# The orbital moment sum rule

**Student:** An absorption spectrum involves a core hole, multiplets and spin–orbit coupling. How can its area give the orbital moment of the ground state?

**Lecturer:** By closure, under these premises.

1. Light excites an electron from a filled core shell with orbital number $c$ to a partly filled shell with $l=c\pm1$ and $l\ge1$. Electric dipole transitions between these two shells are the whole signal.
2. The radial matrix element is the same for all core and valence states of these shells, so both edges share it.
3. The final states include every state with one core hole and one added $l$ electron.
4. $\mu_q$ is the absorption coefficient divided by photon energy. The index $q=+1,-1,0$ is the change $\Delta m$ of the electron's orbital projection on $z$. For a beam along $+z$, $\mu_\pm$ belongs to photons of angular momentum $\pm\hbar$ along $z$; $\mu_0$ belongs to linear polarisation along $z$.

$L_z$ is in units of $\hbar$ and refers to the electrons, not the holes. The number of holes in the $l$ shell is $n_h$.

**Student:** Then write the transition operator.

**Lecturer:** Let $d^\dagger_{m'\sigma}$ create a core electron and $f^\dagger_{m\sigma}$ an electron in the $l$ shell. The dipole operator leaves spin alone. By the Wigner–Eckart theorem its dependence on $m$ is a Clebsch–Gordan coefficient:

$$D_q=\rho\sum_{m\sigma}C_q(m)\,f^\dagger_{m\sigma}d_{m-q,\sigma},\qquad C_q(m)=\langle c,m-q;1,q|l,m\rangle .$$

The constant $\rho$ holds the radial integral and the reduced angular factor. Coefficients with $|m-q|>c$ vanish.

Fermi's golden rule gives $\mu_q(\omega)=K\sum_f|\langle f|D_q|g\rangle|^2\,\delta(\hbar\omega-E_f+E_g)$, with $K$ the same for all three polarisations. Integrating over photon energy removes the delta function:

$$I_q=\int\mu_q\,d(\hbar\omega)=K\sum_f\langle g|D_q^\dagger|f\rangle\langle f|D_q|g\rangle=K\langle g|D_q^\dagger D_q|g\rangle .$$

The last step holds because the states $|f\rangle$ span the space that contains $D_q|g\rangle$. Their energies and internal couplings have dropped out.

**Student:** But $D_q^\dagger D_q$ is a two-body operator. Why should it reduce to an orbital moment?

**Lecturer:** Because the core is full in $|g\rangle$. Written out,

$$D_q^\dagger D_q=\rho^2\sum_{mm'\sigma\sigma'}C_q(m')C_q(m)\,d^\dagger_{m'-q,\sigma'}f_{m'\sigma'}f^\dagger_{m\sigma}d_{m-q,\sigma}.$$

Moving the last operator past two $f$ operators costs two sign changes, hence none:

$$d^\dagger_{m'-q,\sigma'}d_{m-q,\sigma}\,f_{m'\sigma'}f^\dagger_{m\sigma}.$$

For a full core the first pair gives $\delta_{mm'}\delta_{\sigma\sigma'}$. With the hole number $h_m=\sum_\sigma\langle f_{m\sigma}f^\dagger_{m\sigma}\rangle$,

$$I_q=K\rho^2\sum_m C_q(m)^2\,h_m .$$

**Student:** That is still a sum over $m$ with awkward weights.

**Lecturer:** We need two combinations of the weights. Treat $c$ and the photon's unit angular momentum as two angular momenta $\mathbf k$ and $\mathbf t$ that couple to $\mathbf j=\mathbf k+\mathbf t$ with quantum number $l$:

$$|l,m\rangle=\sum_q C_q(m)\,|c,m-q\rangle|1,q\rangle .$$

Normalisation gives $\sum_qC_q(m)^2=1$. The difference of the circular weights is the mean of $t_z$:

$$C_{+1}(m)^2-C_{-1}(m)^2=\sum_q q\,C_q(m)^2=\langle t_z\rangle .$$

By the projection theorem, $\langle t_z\rangle=m\,\langle\mathbf t\cdot\mathbf j\rangle/[l(l+1)]$. From $\mathbf k=\mathbf j-\mathbf t$ we have $k^2=j^2+t^2-2\,\mathbf t\cdot\mathbf j$, so

$$\langle\mathbf t\cdot\mathbf j\rangle=\tfrac12\,[l(l+1)+2-c(c+1)] .$$

Therefore

$$C_{+1}(m)^2-C_{-1}(m)^2=m\,\frac{l(l+1)+2-c(c+1)}{2l(l+1)} .$$

**Student:** So the dichroism measures $+\langle L_z\rangle$. More positive $m$, more absorption of $\mu_+$.

**Lecturer:** The $m$ in that formula is weighted by holes, and this reverses the sign. Each spin-orbital has hole number one minus electron number, and $m$ sums to zero over a full shell. Hence

$$\sum_m h_m=n_h,\qquad \sum_m m\,h_m=0-\langle L_z\rangle=-\langle L_z\rangle .$$

Inserting both results,

$$I_++I_-+I_0=K\rho^2n_h,$$

$$I_+-I_-=-K\rho^2\,\frac{l(l+1)+2-c(c+1)}{2l(l+1)}\,\langle L_z\rangle .$$

The factor $K\rho^2$ cancels in the ratio:

$$\boxed{\frac{\int(\mu_+-\mu_-)}{\int(\mu_++\mu_-+\mu_0)}=-\frac{l(l+1)+2-c(c+1)}{2l(l+1)}\,\frac{\langle L_z\rangle}{n_h}}$$

For $L_{2,3}$ edges with $c=1$, $l=2$ the right side is $-\langle L_z\rangle/(2n_h)$. For $M_{4,5}$ edges with $c=2$, $l=3$ it is $-\langle L_z\rangle/(3n_h)$.

**Student:** Could I integrate $M_5$ alone and save half the work?

**Lecturer:** Closure would then fail. Suppose $M_5$ collects the final states whose core hole has $j=5/2$. A core orbital with projection $m_c$ and spin up has the fraction $(3+m_c)/5$ of its weight in $j=5/2$; with spin down the fraction is $(3-m_c)/5$. Each term of the sum then carries an extra factor that depends on $m_c$ and spin, so the step to $\langle L_z\rangle$ is lost. Adding the $j=3/2$ part restores the factor to one.

**Student:** Let me test the rule on dysprosium in DyFe$_2$, without trusting the projection theorem.

**Lecturer:** Take a model Dy$^{3+}$ ion with an assumed number of 9 electrons in the $4f$ shell, so $n_h=5$, and an assumed ground multiplet $L=5$, $S=5/2$, $J=15/2$. The state $M_J=-15/2$ has $L_z=-5$ and $S_z=-5/2$. That spin requires seven electrons with spin down and two with spin up. The seven fill their half-shell and contribute no $L_z$, so the other two must occupy $m=-3$ and $m=-2$. The holes are at $m=-1,0,1,2,3$.

For $c=2$, $l=3$ the squared Clebsch–Gordan coefficients are

$$C_{\pm1}^2=\frac{(3\pm m)(2\pm m)}{5\cdot6},\qquad C_0^2=\frac{(3-m)(3+m)}{3\cdot5}.$$

**Student:** Summing over the five holes, I get $7/3$ for $\mu_+$, $2/3$ for $\mu_-$ and $2$ for $\mu_0$. The total is $5$, and the ratio is $(7/3-2/3)/5=1/3$. The rule gives $-(-5)/(3\cdot5)=1/3$ as well. But what if the ion is warm and not fully aligned?

**Lecturer:** The derivation is linear in the hole numbers, so it holds for a thermal average too. Let the iron sublattice act on the model ion through an exchange field along $z$ that splits the multiplet into equally spaced levels $E_M=\Delta M$, with $\Delta>0$ and $M=-15/2,\dots,15/2$. No other splitting and no other multiplet enter the model.

Within one multiplet the projection theorem makes $L_z$ proportional to $J_z$. The state with $L_z=-5$ and $J_z=-15/2$ fixes the factor:

$$\langle L_z\rangle=\tfrac23\langle J_z\rangle .$$

With $x=\Delta/(k_BT)$ the partition function is a geometric sum,

$$Z=\sum_M e^{-Mx}=\frac{\sinh 8x}{\sinh(x/2)},$$

and differentiation gives

$$\langle J_z\rangle=-\frac{d\ln Z}{dx}=-8\coth 8x+\tfrac12\coth\frac x2 .$$

Take $T=$ 300 K and an assumed spacing $\Delta=$ 8 meV. Then:

| Quantity | Value |
|---|---|
| $x$ | 0.309 |
| $\langle J_z\rangle$ | −4.86 |
| $\langle L_z\rangle$ | −3.24 |
| $\int(\mu_+-\mu_-)/\int(\mu_++\mu_-+\mu_0)$ | 0.216 |

**Student:** So the ratio is positive because $\langle L_z\rangle$ is negative, and it lies below the fully aligned value $1/3$.

**Lecturer:** Yes. Read backwards, a ratio of 0.216 over both $M_{4,5}$ edges with $n_h=5$ returns $\langle L_z\rangle=-3n_h\times$ ratio $=$ −3.24 for this model ion.

The ratio falls away from the fully aligned value $1/3$ as the ion warms, and a larger level spacing keeps it closer to that value at a given temperature. The curves give the ratio over both $M_{4,5}$ edges against $T$ for $\Delta=$ 4, 8 and 16 meV, with $n_h=5$ held fixed.

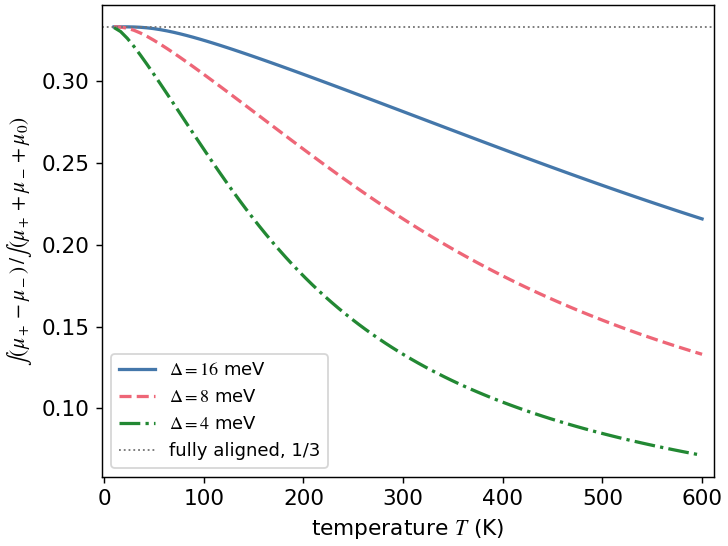

